# Critical radius of a self-heating carbon canister

A long cylindrical canister of spent carbon stands in air. The carbon oxidises slowly, the reaction heat leaves by conduction through the bed, and the wall stays at the temperature $T_a$. The critical radius is the largest radius for which a steady temperature profile exists. This page works through a wrong value for it, shows how a heat balance exposes the error, and derives the right value.

## Model and conventions

- The bed is uniform, with constant thermal conductivity $\lambda$. Conduction is the sole heat transport in it.
- The canister is long enough for $T$ to depend on the distance $r$ from the axis alone. The radius is $a$.
- Oxygen is uniform in the bed and consumption of the carbon is ignored (zero-order kinetics). The heat release per bed volume is $q(T)=QA\,e^{-E/RT}$, where $Q$ is the heat per mole of oxygen consumed, $A$ the rate prefactor in moles per volume and time, $E$ the molar activation energy and $R$ the gas constant.
- The wall condition is $T(a)=T_a$, and the profile is smooth on the axis.

Define the temperature scale, the scaled temperature rise and the scaled radius:

$$T_s=\frac{RT_a^2}{E},\qquad \theta=\frac{T-T_a}{T_s},\qquad x=\frac{r}{a}.$$

With $\varepsilon=RT_a/E$, the Arrhenius exponent is

$$-\frac{E}{RT}=-\frac{E}{RT_a}+\frac{\theta}{1+\varepsilon\theta}.$$

The model replaces the last fraction by $\theta$, so that $q=q_a e^{\theta}$ with $q_a=QA\,e^{-E/RT_a}$. For $\theta\ge 0$ the fraction is at most $\theta$, so the replacement never understates the heat release. "Steady state" below means a steady state of this model. The heating is measured by the dimensionless group

$$\delta=\frac{a^2q_a}{\lambda T_s}=\frac{E\,a^2\,QA\,e^{-E/RT_a}}{\lambda R T_a^2}.$$

The example is a model canister of radius 25 cm with its wall at 313 K. Its bed parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $E$ | 100 kJ/mol |
| $Q$ | 400 kJ/mol |
| $A$ | 2 × 10¹² mol/(m³ s) |
| $\lambda$ | 0.1 W/(m K) |

They give $\varepsilon$ = 0.0260, $T_s$ = 8.15 K, $q_a$ = 16.4 W/m³ and, for this canister, $\delta$ = 1.26.

## Wrong attempt: do not use

> **This section contains an error and ends in a wrong answer.**
>
> Heat flows along one coordinate, $r$. The steady heat balance is therefore
>
> $$\lambda\frac{d^2T}{dr^2}+q(T)=0. \tag{W1}$$
>
> In scaled form this reads $\theta''+\delta e^{\theta}=0$, with $\theta'(0)=0$ and $\theta(1)=0$. The solution with centre value $\theta_0$ is
>
> $$\theta=\theta_0-2\ln\cosh(wx),\qquad \delta e^{\theta_0}=2w^2. \tag{W2}$$
>
> The wall condition gives $\theta_0=2\ln\cosh w$, hence
>
> $$\delta=\frac{2w^2}{\cosh^2 w}. \tag{W3}$$
>
> Since $d\ln\delta/dw=2/w-2\tanh w$, the maximum lies where $w\tanh w=1$. This gives $w$ = 1.20 and $\delta_{\max}$ = 0.878. Solving the definition of $\delta$ for the radius gives
>
> $$a_{\max}=\sqrt{\frac{\delta_{\max}\lambda T_s}{q_a}},$$
>
> which is 20.9 cm. The canister of 25 cm is wider than that, so it has no steady state.

## The symptom

In a steady state, the heat made in the bed equals the heat that leaves through the wall. Check this for a cylinder, per unit length:

$$\text{made}=2\pi\int_0^a q\,r\,dr=2\pi\lambda T_s\;\delta\int_0^1 e^{\theta}x\,dx,$$

$$\text{leaving}=-2\pi a\lambda\left.\frac{dT}{dr}\right|_{a}=2\pi\lambda T_s\,\bigl[-\theta'(1)\bigr].$$

Insert the limiting profile of the wrong attempt. Its wall gradient is

$$-\theta'(1)=2w\tanh w=2.$$

Integration by parts gives the other side:

$$\delta\int_0^1 e^{\theta}x\,dx=\int_0^1\frac{2w^2x}{\cosh^2(wx)}\,dx=2w\tanh w-2\ln\cosh w=2-\theta_0.$$

With $\theta_0$ = 1.19 this is 0.813, not 2. In the example, 4.16 W/m would be made while 10.2 W/m leaves. The supposed steady profile loses more heat than the bed makes, so it is not steady in a cylinder.

Weak heating shows the same fault. For $\delta\to0$ with $\theta\to0$ throughout the bed, the heat release becomes uniform, and a uniformly heated cylinder has the parabolic profile $\theta=\delta(1-x^2)/4$, with centre value $\delta/4$. For small $w$, equations (W2) and (W3) give $\theta_0\to w^2$ and $\delta\to 2w^2$, hence a centre value of $\delta/2$. That is twice the right one.

## The faulty line

The faulty line is **(W1)**. Dependence on a single coordinate does not make the geometry flat. Equation (W1) is the balance for a slab of half-thickness $a$, whose cross-section for heat flow is the same at every depth. Every later step follows correctly from it, so 0.878 is the limit of the slab, applied here to a cylinder.

In a cylinder, the heat crossing radius $r$ per unit length is $-2\pi r\lambda\,dT/dr$. Between $r$ and $r+dr$ it grows by the heat made there, $2\pi r q\,dr$. Therefore

$$\frac{\lambda}{r}\frac{d}{dr}\!\left(r\frac{dT}{dr}\right)+q(T)=0,$$

or, with the derivative carried out,

$$\lambda\left(\frac{d^2T}{dr^2}+\frac1r\frac{dT}{dr}\right)+q(T)=0. \tag{1}$$

Line (W1) lacks the term with $1/r$. On the axis $dT/dr$ vanishes, and $(1/r)\,dT/dr$ tends to $d^2T/dr^2$. The missing term is there as large as the one that was kept.

## Mended derivation

**Step 1: scale the balance.** Equation (1) becomes

$$\frac1x\frac{d}{dx}\!\left(x\frac{d\theta}{dx}\right)+\delta e^{\theta}=0,\qquad \theta'(0)=0,\quad \theta(1)=0. \tag{2}$$

**Step 2: solve it from the axis outwards.** Try

$$\theta=\theta_0-2\ln(1+bx^2). \tag{3}$$

Then

$$x\theta'=-\frac{4bx^2}{1+bx^2},\qquad \frac1x(x\theta')'=-\frac{8b}{(1+bx^2)^2},\qquad \delta e^{\theta}=\frac{\delta e^{\theta_0}}{(1+bx^2)^2}.$$

Equation (2) is satisfied if $b=\delta e^{\theta_0}/8$. Each centre value $\theta_0$ thus has its own $b>0$. The smooth solution with given $\theta(0)=\theta_0$ and $\theta'(0)=0$ is unique, so (3) covers all the smooth radial profiles.

**Step 3: apply the wall condition.** From $\theta(1)=0$ follows $\theta_0=2\ln(1+b)$. Inserting this in $\delta=8b\,e^{-\theta_0}$ gives

$$\delta=\frac{8b}{(1+b)^2}. \tag{4}$$

**Step 4: find the limit.** Subtract (4) from 2:

$$2-\delta=\frac{2(1-b)^2}{(1+b)^2}\ge 0.$$

A steady state therefore requires

$$\boxed{\delta\le 2}$$

and equality holds at $b=1$. The temperature rise on the axis is then $\theta_0=2\ln2=\ln4$, or

$$\Delta T_{\max}=\frac{RT_a^2}{E}\ln4.$$

This is the largest rise within the bed at the limit $\delta=2$.

**Step 5: solve for the radius.** Setting $\delta=2$ gives

$$a_c=\sqrt{\frac{2\lambda RT_a^2}{E\,QA}\,e^{E/RT_a}}. \tag{5}$$

**Step 6: repeat the heat balance.** For the profile (3), both sides agree for every $b$:

$$\delta\int_0^1e^{\theta}x\,dx=\int_0^1\frac{8bx}{(1+bx^2)^2}\,dx=\frac{4b}{1+b}=-\theta'(1).$$

At the limit both equal 2. The heat leaving per unit length is then $4\pi\lambda T_s$. Since $\delta=2$ also means $\lambda T_s=a_c^2q_a/2$, this equals $2\pi a_c^2q_a$, twice what the same bed would release if it were at $T_a$ throughout. Weak heating passes as well: for small $b$, $\theta_0\to2b$ and $\delta\to8b$, so $\theta_0\to\delta/4$.

## What the canister does

The canister has $\delta$ = 1.26, which lies above the slab limit and below the cylinder limit. It has steady states, contrary to the verdict of the wrong attempt.

For $0<\delta<2$, equation (4) has two roots whose product is 1. The smaller one belongs to the cooler profile:

$$b=\frac{4-\delta-2\sqrt{4-2\delta}}{\delta}.$$

Here $b$ = 0.243, and the axis is $2T_s\ln(1+b)$ = 3.55 K warmer than the wall. By the comparison principle for the heat equation, a bed that starts at $T_a$ throughout never becomes hotter than this cooler steady profile.

Does a steady state exist at the canister's heating, $\delta$ = 1.26? The plot shows the $\delta$ that belongs to each scaled axis rise $\theta_0$, for the cylinder and for the slab of the wrong attempt, with the canister's value as a horizontal line. The line crosses the cylinder curve twice, at the cooler and the hotter steady profile, but passes above the whole slab curve, whose maximum is 0.878.

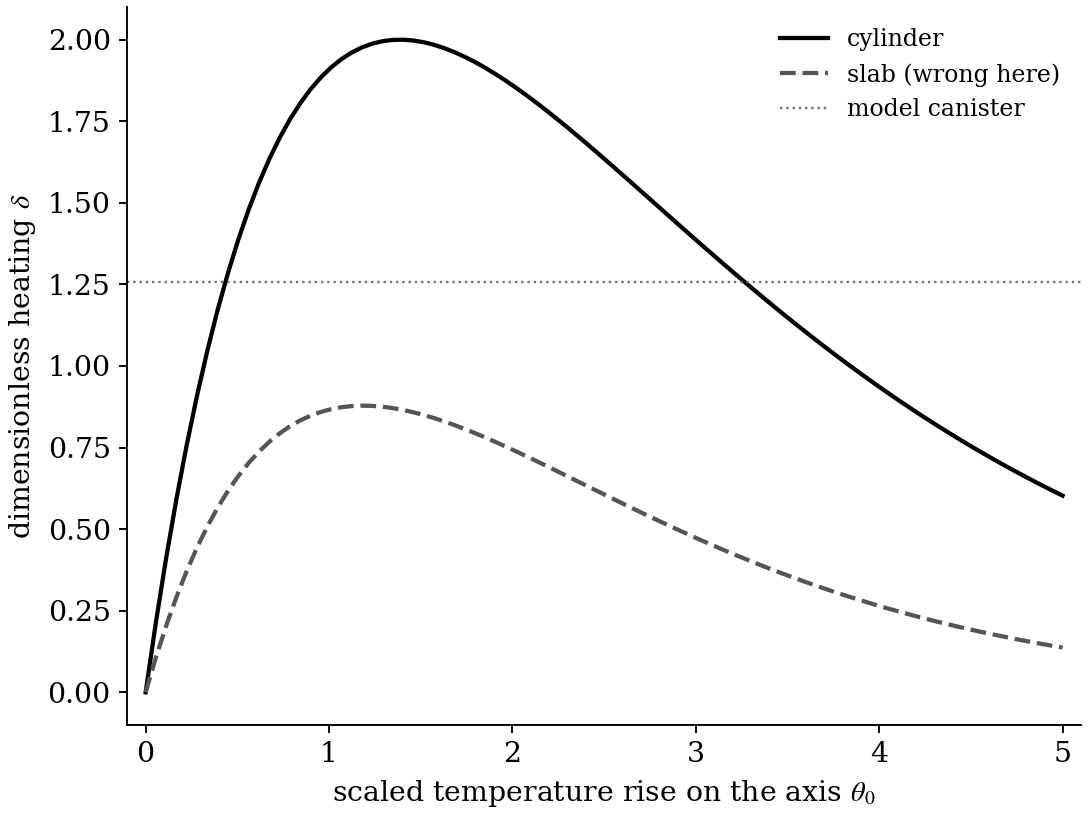

## Size of the error

The wall temperature can be limited instead of the radius. At fixed $a$, let $\delta_a$ be the value of $\delta$ at $T_a$. At another wall temperature $T_w$,

$$\delta(T_w)=\delta_a\left(\frac{T_a}{T_w}\right)^2\exp\!\left[\frac{E}{RT_a}\left(1-\frac{T_a}{T_w}\right)\right].$$

Its logarithmic slope is $d\ln\delta/d\ln T_w=E/(RT_w)-2$. This is positive at and below the wall temperatures in the table, so $\delta$ reaches each limit once on the way up.

| Quantity for the model bed | Slab limit (wrong here) | Cylinder limit |
|---|---|---|
| Largest $\delta$ | 0.878 | 2 |
| Critical radius at 313 K | 20.9 cm | 31.5 cm |
| Axis rise at the limit | 9.67 K | 11.3 K |
| Highest wall temperature at radius 25 cm | 310 K | 317 K |

The radius scales as $\sqrt{\delta}$, so the ratio of wrong to right radius is $\sqrt{\delta_{\max}/2}$ = 0.663. The slip makes the critical radius 33.7 % too small. This ratio contains none of the assumed bed parameters.

The bed volume per unit length scales as $a^2$. The wrong limit therefore admits a fraction 0.439 of the volume that the right one admits. For the model canister it also lowers the permitted wall temperature by 7.09 K.

The error lies on the cautious side: it rejects canisters that have a steady state. The opposite exchange, 2 used for a slab, would accept slabs that have none.